# Critical slowing and sound absorption in a proper ferroelectric

**Model and conventions.** A layer of a uniaxial ferroelectric memory oxide carries a polarisation $P$ along its normal $z$, between ideal electrodes. It is in a single-domain state at a fixed temperature $T$. Per unit volume,

$$G=\tfrac12 aP^2+\tfrac14 bP^4-EP+\tfrac12 cS^2+qSP^2,\qquad a=a_0(T-T_c).$$

Here $E$ is the field along $z$, and $S=\partial u/\partial x$ is the strain of an in-plane displacement $u(x,t)$ along $x$, the one displacement admitted. The constants $a_0$, $b$ and $c$ are positive and independent of temperature, and $q$ may have either sign. The layer is clamped, so its mean strain is zero. Gradient energy, thermal fluctuations and inertia of $P$ are left out. The polarisation obeys the Landau-Khalatnikov equation

$$\Gamma\frac{dP}{dt}=-\frac{\partial G}{\partial P},\qquad \Gamma>0\ \text{constant}.$$

SI units are used. Oscillating quantities are real parts of complex amplitudes times $e^{-i\omega t}$, with $\omega>0$.

## Problem 1. Equilibrium and restoring force

For $E=0$ and $S=0$, find the stable polarisation $P_s$ and the curvature $A=\partial^2G/\partial P^2$ there, on both sides of $T_c$.

**Solution.** The equilibrium condition and the curvature are

$$aP+bP^3=0,\qquad \frac{\partial^2G}{\partial P^2}=a+3bP^2 .$$

For $T>T_c$, $a$ is positive. The one real root is $P_s=0$, and $A=a$.

For $T<T_c$, $a=-|a|$. The root $P=0$ has curvature $-|a|$ and is unstable. The other roots satisfy $P_s^2=|a|/b$, so that

$$A=-|a|+3|a|=2|a| .$$

In terms of temperature,

$$A=a_0(T-T_c)\ \ (T>T_c),\qquad A=2a_0(T_c-T)\ \ (T<T_c).$$

The curvature vanishes at $T_c$ from both sides. At equal distances from $T_c$ it is twice as large below as above.

## Problem 2. The relaxation time

The polarisation is displaced slightly to $P=P_s+p$ and released at $E=0$, $S=0$. Find $p(t)$ to first order in $p$.

**Solution.** The first derivative of $G$ vanishes at $P_s$, so to first order $\partial G/\partial P=Ap$. Then

$$\Gamma\frac{dp}{dt}=-Ap,\qquad p(t)=p(0)\,e^{-t/\tau},\qquad \tau=\frac{\Gamma}{A}.$$

With the curvatures of Problem 1,

$$\tau=\frac{\Gamma}{a}\ \ (T>T_c),\qquad \tau=\frac{\Gamma}{2|a|}\ \ (T<T_c).$$

The relaxation time diverges at $T_c$ although $\Gamma$ is constant: the restoring force vanishes while the friction stays. This is critical slowing. The rate $1/\tau$ is linear in temperature on each side, with slope $a_0/\Gamma$ above $T_c$ and $-2a_0/\Gamma$ below.

## Problem 3. Decay at the critical temperature

At $T=T_c$, with $E=0$ and $S=0$, the polarisation starts from $P_0>0$. Find $P(t)$ and the time $t_{1/2}$ after which it has halved.

**Solution.** With $a=0$ the cubic term remains:

$$\Gamma\frac{dP}{dt}=-bP^3 .$$

Since $d(P^{-2})/dt=-2P^{-3}\,dP/dt=2b/\Gamma$, integration gives

$$P(t)=\frac{P_0}{\sqrt{1+2bP_0^2t/\Gamma}} .$$

Halving requires the root to equal 2, hence $2bP_0^2t_{1/2}/\Gamma=3$ and

$$t_{1/2}=\frac{3\Gamma}{2bP_0^2}.$$

The decay follows a power law, $P\to\sqrt{\Gamma/(2bt)}$ at long times, and the halving time grows without bound as $P_0\to0$. The infinite $\tau$ of the linear theory therefore means a decay slower than exponential, and $P$ still returns to zero.

## Problem 4. The dielectric dip

The strain is held at $S=0$ and a weak field $E_1e^{-i\omega t}$ is applied. The displacement is $D=\varepsilon_0\varepsilon_bE+P$, with a real constant $\varepsilon_b$ for all faster polarisation. Find the relative permittivity $\varepsilon=\varepsilon'+i\varepsilon''$ to first order in $E_1$, and locate the maxima of $\varepsilon'$ in temperature at fixed $\omega$.

**Solution.** The linear equation $\Gamma\,dp/dt=-Ap+E$ gives $(A-i\omega\Gamma)p_1=E_1$. Hence

$$\varepsilon(\omega)=\varepsilon_b+\frac{1}{\varepsilon_0(A-i\omega\Gamma)}=\varepsilon_b+\frac{1}{\varepsilon_0A}\,\frac{1}{1-i\omega\tau},$$

where the last form, a Debye response, holds for $A>0$. The parts are

$$\varepsilon'=\varepsilon_b+\frac{1}{\varepsilon_0}\frac{A}{A^2+\omega^2\Gamma^2},\qquad \varepsilon''=\frac{1}{\varepsilon_0}\frac{\omega\Gamma}{A^2+\omega^2\Gamma^2}.$$

Temperature enters through $A$, and

$$\frac{\partial\varepsilon'}{\partial A}=\frac{1}{\varepsilon_0}\frac{\omega^2\Gamma^2-A^2}{(A^2+\omega^2\Gamma^2)^2}.$$

So $\varepsilon'$ rises with $A$ up to $A=\omega\Gamma$, which is $\omega\tau=1$, and falls beyond. Each side of $T_c$ has one such point:

$$T_+=T_c+\frac{\omega\Gamma}{a_0},\qquad T_-=T_c-\frac{\omega\Gamma}{2a_0}.$$

Both maxima have the same height,

$$\varepsilon'_{\max}=\varepsilon_b+\frac{1}{2\varepsilon_0\omega\Gamma}.$$

Between them, at $T_c$, $A=0$ and $\varepsilon'$ drops to $\varepsilon_b$. The loss $\varepsilon''$ has its maximum $1/(\varepsilon_0\omega\Gamma)$ at $T_c$. The dip depends on the order of limits: if $\omega\to0$ is taken first at $T\neq T_c$, then $\varepsilon'\to\varepsilon_b+1/(\varepsilon_0A)$, which diverges as $T\to T_c$.

## Problem 5. The dynamic elastic modulus

The electrodes are now short-circuited, and a weak strain wave of local amplitude $S_1$ runs along $x$. Find the modulus $\tilde c=\sigma_1/S_1$, where $\sigma=\partial G/\partial S$, to first order in $S_1$.

**Solution.** The wave modulates $P$, which points along $z$, as a function of $x$. This modulation has no divergence inside the layer, and the electrodes keep both faces at equal potential. In the quasistatic limit therefore $E=0$. The equation of motion is

$$\Gamma\frac{dP}{dt}=-(a+2qS)P-bP^3 .$$

Linearised about $P_s$ and $S=0$, it gives

$$(A-i\omega\Gamma)p_1=-2qP_sS_1 .$$

The stress is $\sigma=cS+qP^2$. Its oscillating part is $\sigma_1=cS_1+2qP_sp_1$, so

$$\tilde c=c-\frac{4q^2P_s^2}{A-i\omega\Gamma}.$$

*Above $T_c$:* $P_s=0$ and $\tilde c=c$.

*Below $T_c$:* $P_s^2=|a|/b$ and $A=2|a|$, so $4q^2P_s^2/A=2q^2/b$ and

$$\tilde c=c-\frac{\Delta}{1-i\omega\tau},\qquad \Delta=\frac{2q^2}{b}.$$

The coupling $2qP_s$ weakens towards $T_c$ while the compliance $1/A$ of the polarisation grows. The two temperature dependences cancel in $\Delta$. The modulus goes from $c-\Delta$ for $\omega\tau\to0$ to $c$ for $\omega\tau\to\infty$. Static elastic stability requires $r=\Delta/c<1$.

## Problem 6. Sound attenuation

For $u\propto e^{i(kx-\omega t)}$ in a medium of density $\rho$, find the amplitude attenuation $\alpha=\operatorname{Im}k$ to first order in $r$. Check the result by an energy balance.

**Solution.** The equation of motion $\rho\,\partial^2u/\partial t^2=\partial\sigma/\partial x$ gives $\rho\omega^2=\tilde ck^2$. With $v=\sqrt{c/\rho}$, below $T_c$,

$$k=\frac{\omega}{v}\left(1-\frac{r}{1-i\omega\tau}\right)^{-1/2}\approx\frac{\omega}{v}\left[1+\frac r2\,\frac{1+i\omega\tau}{1+\omega^2\tau^2}\right].$$

The imaginary part is

$$\boxed{\alpha=\frac{r}{2v}\,\frac{\omega^2\tau}{1+\omega^2\tau^2}\quad(T<T_c),\qquad \alpha=0\quad(T>T_c).}$$

*Energy balance.* Relaxation dissipates $\Gamma(dP/dt)^2$ per volume and time, on average $\tfrac12\Gamma\omega^2|p_1|^2$. To lowest order in $r$ the wave carries the intensity $\tfrac12cv|S_1|^2$, which decays as $e^{-2\alpha x}$. Therefore

$$\alpha=\frac{\Gamma\omega^2|p_1|^2}{2cv|S_1|^2}=\frac{\Gamma\omega^2}{2cv}\,\frac{4q^2P_s^2}{A^2+\omega^2\Gamma^2},$$

which becomes the boxed result on inserting $4q^2P_s^2=\Delta A$ and $\Gamma=A\tau$.

*Above $T_c$.* $P=0$ solves the equation of motion in Problem 5 for every $S(t)$. As long as $a+2qS$ stays positive, small deviations from it decay. The wave then moves no polarisation and loses no energy to it.

*Temperature dependence.* At fixed $\omega$ the prefactor $r/(2v)$ is constant, and $\omega\tau/(1+\omega^2\tau^2)$ is largest at $\omega\tau=1$. The attenuation peak thus lies at $T_-$, the temperature of the lower dielectric maximum, with height

$$\alpha_{\max}=\frac{r\omega}{4v}.$$

As $T\to T_c$ from below, $\tau\to\infty$ and $\alpha\to r/(2v\tau)\to0$, so the attenuation joins its value above $T_c$ continuously.

## Problem 7. A model memory-oxide layer

Apply the results at the frequency $f=\omega/2\pi=$ 10⁹ s⁻¹ to a model layer with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $T_c$ | 400 K |
| $a_0$ | 10⁶ V m C⁻¹ K⁻¹ |
| $b$ | 2 × 10⁹ V m⁵ C⁻³ |
| $\Gamma$ | 2 × 10⁻⁴ V m s C⁻¹ |
| $\varepsilon_b$ | 10 |
| $c$ | 2 × 10¹¹ Pa |
| $q$ | 2 × 10⁹ V m C⁻¹ |
| $\rho$ | 6000 kg m⁻³ |

Find (a) the halving time at $T_c$ from $P_0=$ 0.05 C m⁻², (b) the dielectric maxima, (c) the attenuation peak, and (d) the values at a distance of 5 K on either side of $T_c$.

**Solution.**

(a) Problem 3 gives $t_{1/2}=3\Gamma/(2bP_0^2)=$ 60.0 ps.

(b) The maxima lie at $T_+=$ 401.26 K and $T_-=$ 399.37 K. These are 1.26 K above and 0.628 K below $T_c$. Both have the height $\varepsilon'_{\max}=$ 4.49 × 10⁴, while at $T_c$ itself $\varepsilon'=\varepsilon_b=$ 10.

(c) The modulus step is $\Delta=2q^2/b=$ 4.00 × 10⁹ Pa, so $r=$ 0.0200. The sound velocity is $v=$ 5770 m s⁻¹. At $T_-$,

$$\alpha_{\max}=\frac{r\omega}{4v},$$

which is 5440 m⁻¹. Multiplied by $20\log_{10}e$, this is a loss of 47.3 dB per millimetre. The square root of Problem 6, taken without expansion in $r$, gives 5520 m⁻¹, which agrees within two per cent.

(d) At the outer points $\tau$ follows from Problem 2, $\varepsilon'$ from Problem 4 and $\alpha$ from Problem 6. At the two maxima $\tau=1/\omega$.

| Temperature | $\tau$ (ps) | $\varepsilon'$ | $\alpha$ (m⁻¹) |
|---|---|---|---|
| $T_c-$ 5 K | 20.0 | 1.11 × 10⁴ | 1350 |
| $T_-$ | 159 | 4.49 × 10⁴ | 5440 |
| $T_c$ | infinite | 10 | 0 |
| $T_+$ | 159 | 4.49 × 10⁴ | 0 |
| $T_c+$ 5 K | 40.0 | 2.13 × 10⁴ | 0 |

In this model the permittivity has a maximum on each side of $T_c$, whereas the sound attenuation has a single peak, on the ferroelectric side. The lower dielectric maximum and the attenuation peak coincide because both mark $\omega\tau=1$ for the same relaxing polarisation at constant strain.

How do the permittivity and the sound attenuation change with the distance from $T_c$ on either side? The figure shows $\varepsilon'$ on both sides and $\alpha$ below $T_c$, where alone it is non-zero, for the model layer at $f=$ 10⁹ s⁻¹. Going away from $T_c$, $\varepsilon'$ and $\alpha$ on the ferroelectric side peak together at $T_-$, while above $T_c$ the permittivity reaches the same maximum height at twice that distance.

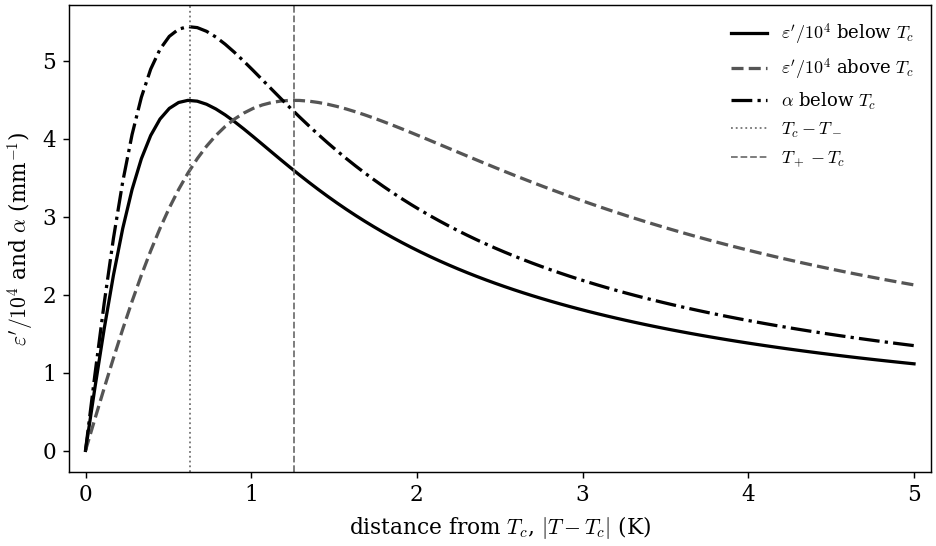

